# The Migdal–Kadanoff recursion on the diamond hierarchical lattice

## Problem and conventions

**Lattice.** Fix integers $b\ge2$ and $m\ge2$. The graph $G_0$ is a single bond between two root sites $A$ and $B$. The graph $G_{n+1}$ is obtained from $G_n$ by replacing every bond with a *cell*: $m$ parallel branches, each a chain of $b$ bonds running through $b-1$ new sites. Thus $G_n$ has $N_n=(mb)^n$ bonds, and the shortest path between its roots has $b^n$ bonds. Taking this path length as the linear size, we define the dimension $d$ by $N_n=(b^n)^d$, so that

$$m=b^{d-1}.$$

The diamond lattice is the case $b=d=2$, $m=2$. Its cell is a rhombus of four bonds with two new sites.

**Spins.** An Ising spin takes the values $s=\pm1$, and each bond has the Boltzmann weight $e^{Kss'}$, with $K=J/k_BT\ge0$ and exchange energy $J$. A Potts spin takes the values $\sigma=1,\dots,q$, and each bond has the weight $e^{K_P\delta_{\sigma\sigma'}}$; we write $x=e^{K_P}$. There is no external field. The partition functions on $G_n$ are $Z_n(K)$ and $Z_n^P(x)$. Since $ss'=2\delta_{ss'}-1$, the two models are related at $q=2$ by

$$x=e^{2K},\qquad Z_n(K)=e^{-KN_n}Z_n^P(x).\tag{1}$$

**Required.** Show by two methods that the Ising model on $G_n$ is equivalent to the same model on $G_{n-1}$ with the coupling

$$K'=b^{d-1}\operatorname{artanh}\left(\tanh^bK\right).\tag{2}$$

Find the Potts counterpart. For the diamond lattice, find the critical coupling $K^*$, the slope $\Lambda$ of the recursion there and the exponent $\nu$. State what each method assumes.

## Route 1: summing out spins with a transfer matrix

### Step 1. Factorisation

Call the sites of $G_{n-1}$ old and the remaining sites of $G_n$ new. Every bond of $G_n$ lies in one branch of one cell, and a new site has no bonds outside its own branch. With the old spins held fixed, the sum over the new spins therefore splits into a product over cells, and within each cell into a product over branches.

### Step 2. Bonds in series

The weights of one bond form the matrix

$$T=\begin{pmatrix}e^K&e^{-K}\\e^{-K}&e^K\end{pmatrix}.$$

Its normalised eigenvectors are $(1,\pm1)/\sqrt2$, with eigenvalues $\lambda_+=2\cosh K$ and $\lambda_-=2\sinh K$. Summing over the $b-1$ inner spins of a branch is matrix multiplication. A branch with end spins $s,s'$ thus has the weight

$$(T^b)_{ss'}=\tfrac12\left(\lambda_+^b+ss'\lambda_-^b\right)=\tfrac12\lambda_+^b\left(1+ss't^b\right),\qquad t=\tanh K.\tag{3}$$

A single bond has the weight $\cosh K\,(1+ss't)$. Up to a constant factor, the branch is therefore one bond with $t$ replaced by $t^b$.

### Step 3. Branches in parallel

The $m$ branches share their end spins, so their weights multiply:

$$W(s,s')=\left[(T^b)_{ss'}\right]^m.$$

This function takes one positive value for equal spins and another for opposite spins. Two constants $g$ and $K'$ reproduce both values in the form $W=e^{g+K'ss'}$. The ratio of the two values gives

$$K'=\frac m2\ln\frac{1+t^b}{1-t^b}=m\operatorname{artanh}\left(t^b\right),$$

which is (2). Their product gives

$$g(K)=\frac m2\ln\frac{\lambda_+^{2b}-\lambda_-^{2b}}{4}.\tag{4}$$

### Step 4. Exactness

Each of the $N_{n-1}$ cells has become one Ising bond of $G_{n-1}$, multiplied by $e^g$. No term has been dropped and no other interaction has appeared. Hence, for every $n\ge1$,

$$Z_n(K)=e^{N_{n-1}g(K)}\,Z_{n-1}(K').\tag{5}$$

Let $K_0=K$ and $K_{j+1}=K'(K_j)$. Iterating (5) down to $Z_0(K_n)=4\cosh K_n$ gives

$$\ln Z_n(K)=\sum_{j=0}^{n-1}N_{n-1-j}\,g(K_j)+\ln(4\cosh K_n).\tag{6}$$

The root spins are untouched by all $n$ decimations. Their joint weight is proportional to $e^{K_ns_As_B}$, so that $\langle s_As_B\rangle=\tanh K_n$.

### Step 5. Potts spins

The bond matrix is now $T=(x-1)\mathbb 1+U$, where $U$ is the $q\times q$ matrix with all entries 1. The matrix $U/q$ projects onto the uniform vector, on which $T$ has the eigenvalue $\mu_0=x+q-1$. On the $q-1$ orthogonal directions the eigenvalue is $\mu_1=x-1$. Therefore

$$T^b=\mu_1^b\,\mathbb 1+\frac{\mu_0^b-\mu_1^b}{q}\,U.$$

The cell weight again takes two values, and $x'$ is the ratio of the value for equal end spins to that for unequal ones:

$$x'=\left[\frac{\mu_0^b+(q-1)\mu_1^b}{\mu_0^b-\mu_1^b}\right]^m.\tag{7}$$

### Step 6. The diamond cell

For $b=m=2$ an Ising branch has the weight $2\cosh[K(s+s')]$. The cell weight is $4\cosh^22K$ for equal end spins and $4$ for opposite ones, so

$$K'=\ln\cosh2K,\qquad g=\ln(4\cosh2K).\tag{8}$$

For Potts spins, $T^2$ has diagonal entries $x^2+q-1$ and off-diagonal entries $2x+q-2$, so

$$x'=\left(\frac{x^2+q-1}{2x+q-2}\right)^2.\tag{9}$$

## Route 2: counting clusters of bonds

This route replaces the spins by subsets of bonds and assembles the lattice from large blocks. It uses no result of Route 1.

### Step 1. Cluster expansion

Put $v=x-1\ge0$, so that a Potts bond has the weight $1+v\,\delta_{\sigma\sigma'}$. Expanding the product over all bonds gives one term for each subset $S$ of bonds, with $|S|$ members. The Kronecker symbols force the spins to be equal within each connected cluster of $S$, an isolated site counting as a cluster. Each of the $k(S)$ clusters can take $q$ values, which gives the Fortuin–Kasteleyn form

$$Z_n^P=\sum_S v^{|S|}q^{k(S)}.$$

Let $k_0(S)$ count the clusters that contain neither root. Define $C_n$ as the sum of $v^{|S|}q^{k_0(S)}$ over the subsets that connect $A$ to $B$, and $D_n$ as the same sum over the subsets that leave them disconnected. The roots lie in one cluster in the first case and in two in the second, so

$$Z_n^P=qC_n+q^2D_n,\qquad C_0=v,\quad D_0=1.\tag{10}$$

If the root spins are fixed, the connecting subsets contribute when those spins agree. The weight is then $D_n+C_n\delta_{\sigma_A\sigma_B}$. The whole graph thus acts between its roots as a single bond with the parameter $v_n=C_n/D_n$.

### Step 2. A chain of blocks

The $n$ substitutions that turn $G_1$ into $G_{n+1}$ act on each bond of $G_1$ separately. Hence $G_{n+1}$ is one cell in which every bond is a copy of $G_n$, and different copies meet at their roots alone.

Consider one chain of $b$ copies. Its ends are connected if and only if every copy connects its own roots, which has the weight

$$C_{\rm ch}=C_n^b.$$

If instead $j\ge1$ copies are disconnected, the junction sites of the chain, ends included, fall into $j+1$ clusters. Two of these contain the ends. The other $j-1$ have not yet been counted and each supplies a factor $q$. By the binomial theorem,

$$D_{\rm ch}=\sum_{j=1}^b\binom bj q^{j-1}D_n^jC_n^{b-j}=\frac{(C_n+qD_n)^b-C_n^b}{q}.$$

### Step 3. Chains side by side

Joining $m$ chains at $A$ and $B$ neither creates nor merges clusters that avoid the roots, so the weights multiply. The roots are disconnected if and only if they are disconnected in every chain. Therefore

$$D_{n+1}=D_{\rm ch}^m,\qquad C_{n+1}+D_{n+1}=(C_{\rm ch}+D_{\rm ch})^m.\tag{11}$$

Dividing the second equation by the first gives a closed recursion for $v_n$:

$$1+v_{n+1}=\left[1+\frac{qv_n^b}{(v_n+q)^b-v_n^b}\right]^m=\left[\frac{1+(q-1)\theta_n^b}{1-\theta_n^b}\right]^m,\qquad\theta_n=\frac{v_n}{v_n+q}.\tag{12}$$

By (10), $\theta_n=qC_n/Z_n^P$ is the probability that the roots are connected. With $x=1+v_0$ and $x'=1+v_1$ we have $\theta_0=(x-1)/(x+q-1)$, and (12) coincides with (7).

For $q=2$, equation (1) gives $\theta_0=\tanh K$ and $x'=e^{2K'}$. Then (12) reads

$$e^{2K'}=\left(\frac{1+\tanh^bK}{1-\tanh^bK}\right)^m,$$

and half its logarithm is (2).

### Step 4. Exactness

The map (11) from $(C_n,D_n)$ to $(C_{n+1},D_{n+1})$ is the same at every level and is homogeneous of degree $mb$. After one step the pair is $D_1\cdot(v_1,1)$, which is $D_1$ times the starting pair of a model with parameter $v_1$. Each of the remaining $n-1$ steps raises this common factor to the power $mb$. Since (10) is linear in the pair,

$$Z_n^P(x)=D_1^{\,N_{n-1}}Z_{n-1}^P(x'),\qquad D_1=\left[\frac{(v+q)^b-v^b}{q}\right]^m.\tag{13}$$

For $q=2$, equation (1) turns this into the form (5) with $e^g=D_1e^{K'-mbK}$. Substituting $v+2=2e^K\cosh K$ and $v=2e^K\sinh K$ gives

$$e^{g-K'}=\left[\frac{(2\cosh K)^b-(2\sinh K)^b}{2}\right]^m.$$

This is the cell weight for opposite spins found in Route 1. The routes therefore agree on the constant $g$ as well as on $K'$.

### Step 5. The diamond cell

The 16 subsets of the four bonds can be listed directly.

| Bonds in $S$ | Number of subsets | Roots connected | Weight of each |
|---|---|---|---|
| none | 1 | no | $q^2$ |
| one | 4 | no | $qv$ |
| two, in different branches | 4 | no | $v^2$ |
| two, in the same branch | 2 | yes | $qv^2$ |
| three | 4 | yes | $v^3$ |
| four | 1 | yes | $v^4$ |

The sums are $D_1=(2v+q)^2$ and $C_1=v^4+4v^3+2qv^2$. Writing $v'=v_1$,

$$v'=\frac{v^4+4v^3+2qv^2}{(2v+q)^2},\qquad 1+v'=\left(\frac{v^2+2v+q}{2v+q}\right)^2.\tag{14}$$

With $v=x-1$ this is (9). At $q=2$ it becomes $x'=[(x+1/x)/2]^2=\cosh^22K$, which is the recursion in (8).

## Fixed point and exponent for $b=d=2$

### Ising spins

With $y=e^K$, recursion (8) is $y'=(y^2+y^{-2})/2$, so

$$y'-y=\frac{(y-1)(y^3-y^2-y-1)}{2y^2}.$$

The root $y=1$ is the fixed point $K=0$. By Descartes' rule of signs the cubic has one positive root $y^*$, and this exceeds 1 because the cubic is negative at $y=1$. Solving gives

$$y^*=1.8393,\qquad K^*=\ln y^*=0.609.$$

For $0<K<K^*$ we have $K'<K$, and the iterates fall to zero. For $K>K^*$ we have $K'>K$, and they grow without bound. The root correlation $\tanh K_n$ accordingly tends to 0 below $K^*$ and to 1 above it, which identifies $K^*$ as the critical coupling.

Compared with the initial coupling $K$, drawn as the diagonal, the couplings $K'$ and $K_2$ after one and two decimations of the diamond lattice are smaller for $0<K<K^*$ and larger for $K>K^*$. The three curves meet at the fixed points $K=0$ and $K^*=0.609$. The two-step curve crosses the diagonal at $K^*$ more steeply than the one-step curve, because each decimation carries the coupling further from the critical value.

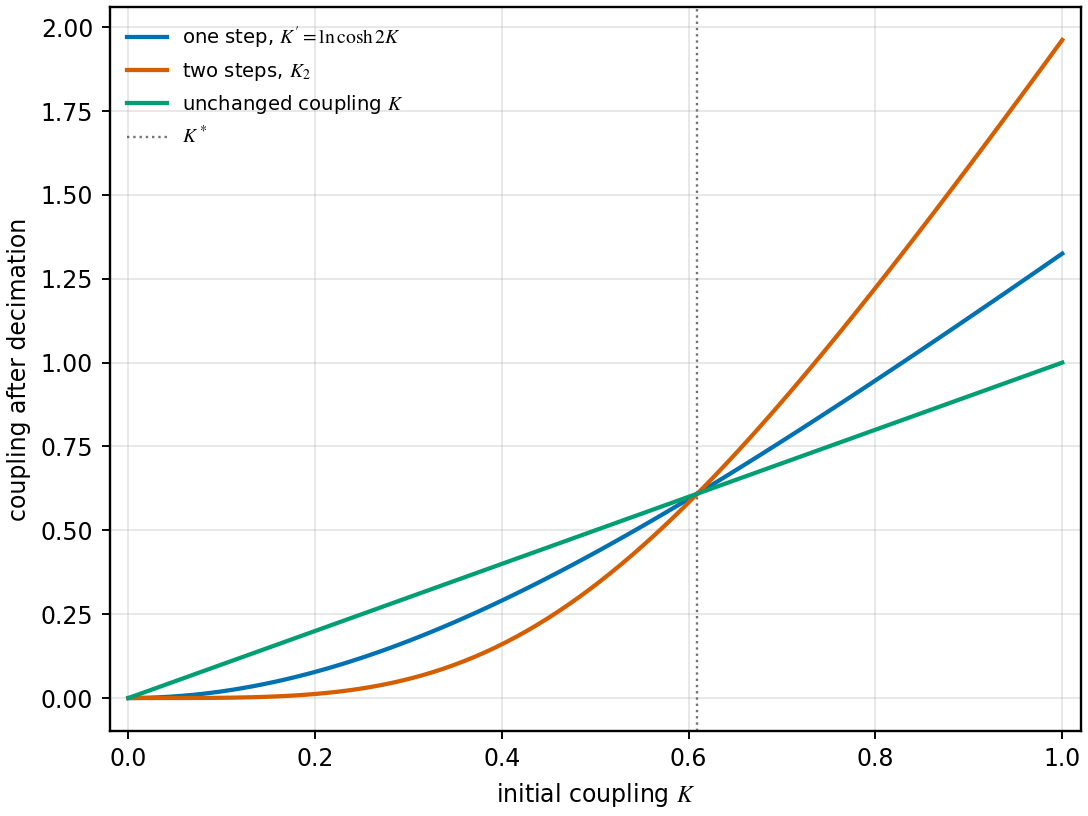

The slope of the recursion at this point follows from $y^{*4}+1=2y^{*3}$:

$$\Lambda=\left.\frac{dK'}{dK}\right|_{K^*}=2\tanh2K^*=2\left(1-y^{*-3}\right)=1.679.$$

To first order, a small deviation $\delta K=K-K^*$ grows to $\Lambda^n\delta K$ after $n$ steps. Define the correlation length $\xi$ as the root separation $b^n$ at which this deviation reaches a fixed small size $\epsilon$. Then $n\simeq\ln(\epsilon/|\delta K|)/\ln\Lambda$ as $\delta K\to0$, and

$$\xi\sim|K-K^*|^{-\nu},\qquad\nu=\frac{\ln b}{\ln\Lambda}=1.338.$$

### Potts spins

Equation (14) gives

$$v'-v=\frac{v\,(v^3-2qv-q^2)}{(2v+q)^2},\qquad\frac{dv'}{dv}=\frac{4v(v+q)(v^2+2v+q)}{(2v+q)^3}.$$

For each $q>0$ the cubic has one positive root $v^*$, again by the rule of signs. The slope at a fixed point is unchanged by a smooth invertible change of variable, so $\Lambda$ is $dv'/dv$ at $v^*$.

| $q$ | $x^*=1+v^*$ | $K_P^*=\ln x^*$ | $\Lambda$ | $\nu$ |
|---|---|---|---|---|
| 1 | 2.618 | 0.962 | 1.528 | 1.635 |
| 2 | 3.383 | 1.219 | 1.679 | 1.338 |
| 3 | 4.000 | 1.386 | 1.778 | 1.205 |
| 4 | 4.539 | 1.513 | 1.853 | 1.124 |

The row $q=2$ reproduces the Ising values, with $K^*=K_P^*/2$ as (1) requires. The row $q=1$ refers to the cluster model of Route 2.

### Check on the second generation

The diamond graph $G_2$ has 12 sites and 16 bonds, arranged as a ring of four cells. Expand the product of the bond weights $\cosh K\,(1+ss't)$. A term survives the spin sum if every site meets an even number of the chosen bonds, so each branch is used whole or not at all. A cell with no branch or both branches used has the weight $1+t^4$ and adds an even number of bonds at its ends. A cell with one branch used has the weight $2t^2$ and adds an odd number. Around the ring the four cells must be all even or all odd, so

$$Z_2=2^{12}\cosh^{16}K\left[(1+t^4)^4+16t^8\right].$$

At $K=0.5$ this gives $\ln Z_2=10.4454$. The recursion gives $K_1=0.4338$ and $K_2=0.3369$, and (6) yields the same value:

$$\ln Z_2=4g(K)+g(K_1)+\ln(4\cosh K_2)=10.4454.$$

## What each route assumes

**Both routes** take a finite hierarchical graph, the same coupling on every bond, no interactions other than those along bonds, and zero field. They use $b$ and $m$ as independent integers; the relation $m=b^{d-1}$ is the definition of $d$. Identities (5) and (13) need no limit of large $n$. That limit enters in identifying $K^*$ as the critical coupling. The value of $\nu$ rests in addition on linearising about $K^*$ and on assigning the length factor $b$ to one generation.

**Route 1** works from the smallest scale upward. It has three further premises:

1. The newest sites form separate chains between old sites, so that their sum factorises.
2. The spin has an integer number $q\ge2$ of states, so that a transfer matrix exists.
3. The bond weight is positive and invariant under a common permutation of the spin states. The cell weight then takes two positive values, and one coupling and one constant represent it.

The sign of the coupling is not used in deriving (2) to (9), so these hold for negative couplings too.

**Route 2** works from the largest scale downward. It also has three further premises:

1. The graph $G_{n+1}$ consists of copies of $G_n$ that meet at their roots alone. A block then affects the rest of the graph through one property, whether its roots are connected.
2. The bond weight has the form $1+v\,\delta_{\sigma\sigma'}$, which produces the cluster expansion.
3. The parameters obey $v\ge0$ and $q>0$, so that $D_n>0$ and the normalised cluster weights are probabilities.

After the expansion, $q$ is a weight per cluster and need not be an integer. Equations (10) to (14) therefore define and solve the cluster model for all real $q>0$. At $q=1$ the weight $v^{|S|}$ describes bonds occupied independently with probability $p=v/(1+v)$, and (14) becomes the percolation recursion $p'=2p^2-p^4$.

**The hierarchical graph as a premise.** On a periodic hypercubic lattice of integer dimension $d\ge2$, with side a multiple of $b$ and coupling $\tilde K>0$, the same recursion follows after one extra step, Migdal–Kadanoff bond moving. In each direction, keep the lines of bonds whose transverse coordinates are all multiples of $b$. Give these bonds the coupling $m\tilde K$ and set the other couplings to zero. The retained lines form chains of $b$ bonds between the sites of a coarse lattice, and (3) gives

$$\tilde K'=\operatorname{artanh}\left[\tanh^b(m\tilde K)\right].$$

In the variable $K=m\tilde K$ this is (2). For $b=d=2$ it has the same $\Lambda$ and $\nu$, with $\tilde K^*=K^*/2=0.305$.

Let $\Delta$ be the change that bond moving makes in the exponent of the Boltzmann weight. The coupling changes in each direction sum to zero, and by translation invariance all parallel bonds have the same $\langle ss'\rangle$ in the original model. Hence $\langle\Delta\rangle=0$. Moreover $\Delta$ is not constant, since it changes when a spin that has lost all its bonds is reversed in the fully aligned state. Jensen's inequality is therefore strict:

$$\frac{Z_{\rm moved}}{Z}=\langle e^\Delta\rangle>e^{\langle\Delta\rangle}=1.$$

On the hypercubic lattice the Migdal–Kadanoff step thus gives an upper bound on $\ln Z$. On the hierarchical lattice no bond has to be moved, and the step is the identity (5).